Axis-angle rotation matrices and the spread of Σ3 twins in nickel

Problem

A nickel contact film contains grain boundaries close to the Σ3 twin, a rotation by ω₀ = 60° about [111]. The misorientation of a boundary is the rotation, by an angle ω about a unit axis n, that carries the cube axes of one grain into those of its neighbour.

Model the scatter with two assumed parameters. The angle ω is Gaussian about ω₀ with an assumed standard deviation σ = 3°. The axis n is independent of ω and uniform in solid angle inside a cone around [111] with an assumed half-angle β = 10°.

The room-temperature stiffness constants of fcc Ni are C₁₁ = 248.1 GPa, C₁₂ = 154.9 GPa and C₄₄ = 124.2 GPa (compiled values listed by Blaschke).

(a) Write the Wigner rotation matrix as a sum in which angle and axis appear in separate factors.
(b) Find the j = 4 coefficient of the misorientation distribution for the ideal twin and for the scattered population.
(c) Find the root-mean-square jump of the stiffness tensor across the boundaries.

Conventions

Rotations are active, angles in formulas are in radians, and J is the angular momentum in units of ħ. The rotation operator is U = exp(−iω n·J). Its matrix in the states |jm⟩ has dimension N = 2j + 1, with j an integer or half-integer. Clebsch–Gordan coefficients ⟨j m L M|j m′⟩ and spherical harmonics carry Condon–Shortley phases.

The axis n has polar angle Θ and azimuth Φ. The rotation V = exp(−iΦJ_z) exp(−iΘJ_y) turns z into n, and its rank-L Wigner matrix has the column

D^L_M0(Φ,Θ,0) = √[4π/(2L+1)] Y*_LM(Θ,Φ).

E[…] denotes an average over boundaries.

Solution (a)

Step 1. Expand in tensor operators.

Define operators T_LM by ⟨jm′|T_LM|jm⟩ = ⟨j m L M|j m′⟩, for L = 0, …, 2j and M = −L, …, L. By the Wigner–Eckart theorem they are spherical tensors of rank L. Orthogonality of the Clebsch–Gordan coefficients gives

Tr(T_LM† T_L′M′) = δ_LL′ δ_MM′ N/(2L+1),

so these N² operators form a basis for N × N matrices.

A rotation about z is diagonal and therefore contains just the M = 0 operators. Write their diagonal elements as t_L(m) = ⟨j m L 0|j m⟩. Taking traces gives

exp(−iωJ_z) = Σ_L (−i)^L [(2L+1)/N] χ_L(ω) T_L0,

χ_L(ω) = i^L Σ_m t_L(m) exp(−imω).  (1)

Equation (1) defines the generalised characters χ_L of the representation j. The ordinary character, the trace of U, is χ₀.

Now tilt the axis. We have U = V exp(−iωJ_z) V†, and a spherical tensor obeys V T_L0 V† = Σ_M T_LM D^L_M0. Hence

⟨jm′|U|jm⟩ = Σ_L Σ_M (−i)^L [(2L+1)/N] χ_L(ω) ⟨j m L M|j m′⟩ D^L_M0(Φ,Θ,0).  (2)

The angle enters through χ_L and the axis through D^L_M0.

Step 2. Put χ_L in closed form.

With b_L = √(N² − L²), the standard Clebsch–Gordan recurrence in L reads

2(2L+1) m t_L = (L+1) b_(L+1) t_(L+1) + L b_L t_(L−1).

Differentiating (1) brings down a factor −im, so

2(2L+1) dχ_L/dω = L b_L χ_(L−1) − (L+1) b_(L+1) χ_(L+1).  (3)

Starting from χ₀, this fixes each χ_L in turn up to L = 2j.

Set c = cos(ω/2) and s = sin(ω/2). The geometric sum χ₀ = sin(Nω/2)/s equals X(c), the Chebyshev polynomial of the second kind of degree 2j, which satisfies

(1 − c²)X″ − 3cX′ + (N² − 1)X = 0.

Define G_L = s^L d^L X/dc^L. Differentiating G_L with respect to ω, and Chebyshev's equation L − 1 times with respect to c, gives

2 dG_L/dω = L(c/s)G_L − G_(L+1),

(2L+1)(c/s)G_L = G_(L+1) + b_L² G_(L−1), for L ≥ 1.

Eliminating c/s leaves

2(2L+1) dG_L/dω = L b_L² G_(L−1) − (L+1)G_(L+1).

Thus G_L/(b₁b₂…b_L) obeys (3) and starts from the same χ₀, so it equals χ_L. Since (b₁b₂…b_L)² = (2j+L+1)!/[N(2j−L)!],

χ_L(ω) = √[(2j+1)(2j−L)!/(2j+L+1)!] s^L (d/dc)^L χ₀.  (4)

Solution (b)

Step 3. Impose cubic symmetry.

Let x₁, x₂, x₃ be the components of a unit vector along the cube axes. Up to a factor, the single j = 4 harmonic invariant under the 24 cube rotations is

f = x₁⁴ + x₂⁴ + x₃⁴ − 3/5.

Call its normalised state |A⟩ and define the real overlap K = ⟨A|U|A⟩. A cube rotation before or after U leaves K unchanged, so equivalent descriptions of a boundary give the same K.

By Schur orthogonality, K has mean 0 and mean square 1/9 over uniformly random rotations. Normalise the cubic-symmetrised misorientation distribution so that the random case equals 1. Its j = 4 term is then 9E[K]·K, and E[K] is the coefficient sought.

Take z along [111], and let p_m = |⟨4m|A⟩|². The threefold axis allows m = 0 and ±3. At the pole f = −4/15, and the mean square of f over the sphere is 16/525. Harmonics with m ≠ 0 vanish at the pole, where Y₄₀ = √[9/(4π)], so

p₀ = (4/15)²/[9 × 16/525] = 7/27.

Because f is real, the remainder splits equally: p₃ = p₋₃ = 10/27.

Step 4. Average over the scatter.

D^L_M0 is proportional to exp(−iMΦ), so averaging over Φ removes the terms of (2) with M ≠ 0. What remains is the Legendre polynomial D^L_00 = P_L(cos Θ). Angle and axis are independent, so their averages factorise:

E[K] = Σ_L (−i)^L [(2L+1)/9] a_L g_L E[χ_L].  (5)

The crystal factor is a_L = Σ_m p_m t_L(m). It vanishes for odd L because t_L(−m) = (−1)^L t_L(m). It also vanishes for L = 2, because t₂ is proportional to 3m² − 20 and Σ_m p_m m² = 20/3. This leaves L = 0, 4, 6 and 8.

The axis factor g_L is the average of P_L over the cone. We have g₀ = 1 and, for L ≥ 1,

g_L = [P_(L−1)(cos β) − P_(L+1)(cos β)]/[(2L+1)(1 − cos β)].

The angle factor follows from the Gaussian average of (1):

E[χ_L] = i^L Σ_m t_L(m) exp(−imω₀) exp(−m²σ²/2).

For the ideal twin, g_L = 1 and E[χ_L] = χ_L(ω₀), which (4) gives with j = 4. With ω₀ = 1.047 rad, σ = 0.0524 rad and β = 0.175 rad, the dimensionless factors are:

L | a_L | χ_L(ω₀) | E[χ_L] | g_L
0 | 1 | -2.0000 | -1.9497 | 1
4 | -0.2434 | 1.4751 | 1.4687 | 0.9258
6 | -0.3324 | 0.2057 | 0.2096 | 0.8484
8 | 0.0784 | 0.0064 | 0.0068 | 0.7498

The phase (−i)^L is −1 for L = 6 and +1 for the other three rows. Summing (5) gives

Ideal twin: K = -0.4815
Axis scatter alone: E[K] = -0.4700
Angle scatter alone: E[K] = -0.4724
Both together: E[K] = -0.4614

As a check, a rotation about [111] is diagonal in this basis, so K = 7/27 + (20/27) cos 3ω. At ω₀ this is −13/27, matching the first line.

Solution (c)

Step 5. Relate K to stiffness.

The stiffness tensor C of a cubic crystal is an isotropic tensor plus HQ. Here Q = Σ_k e_k⊗e_k⊗e_k⊗e_k is built from the unit cube axes e_k, and

H = C₁₁ − C₁₂ − 2C₄₄ = -155.2 GPa.

Let S be the isotropic sum of the three products of two Kronecker deltas. The tensor B = Q − S/5 is symmetric and traceless. Contracted four times with a unit vector it gives f, so it rotates like |A⟩.

Let a dot denote contraction over all four indices and a prime the neighbouring grain. From Q·Q = 3, Q·S = 9 and S·S = 45 we get B·B = 6/5, and therefore B·B′ = (6/5)K.

Define the stiffness jump Δ by Δ² = (C − C′)·(C − C′). The isotropic parts cancel, leaving C − C′ = H(B − B′), so

Δ_rms = |H| √[(12/5)(1 − E[K])].  (6)

With |H| = 155.2 GPa, equation (6) gives

Ideal twin: Δ = 292.6 GPa
Scattered model population: Δ_rms = 290.7 GPa
Random misorientations, E[K] = 0: Δ_rms = 240.4 GPa

For the assumed σ and β, scatter reduces the magnitude of the j = 4 coefficient by 4.2% and the stiffness jump by 0.68% relative to the ideal twin. The root-mean-square jump of the model population remains 21% above that of randomly misoriented grains.

The stiffness jump falls only slowly as the cone of axes widens, and it stays well above the random value of 240.4 GPa even for scatter much larger than assumed. The curves show Δ_rms from (6) against β at ω₀ = 60°, with no angle scatter, with the assumed σ = 3° and with σ = 10°.

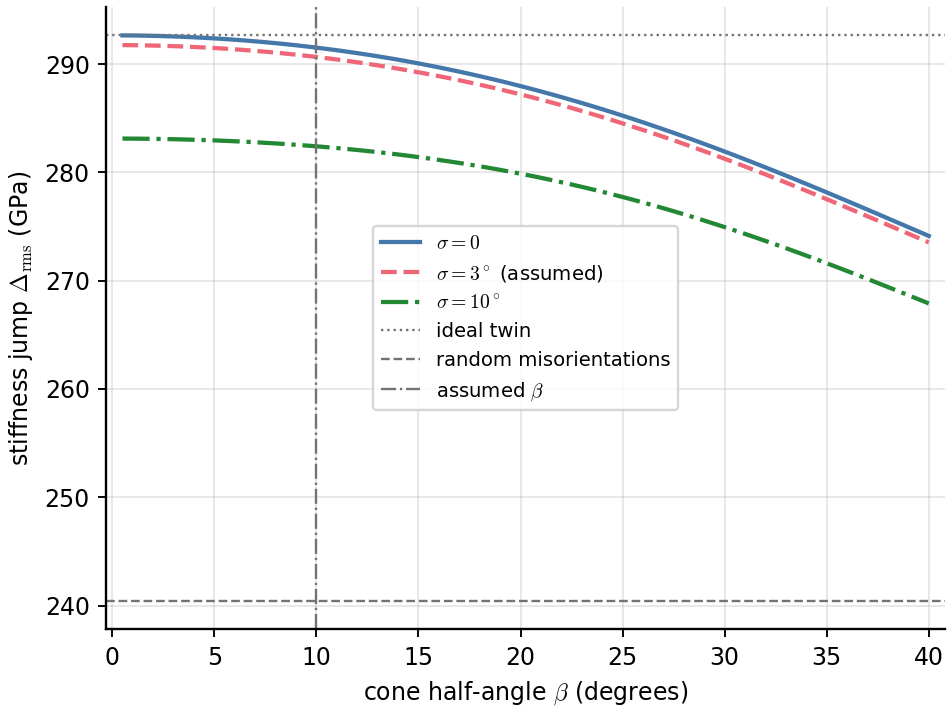

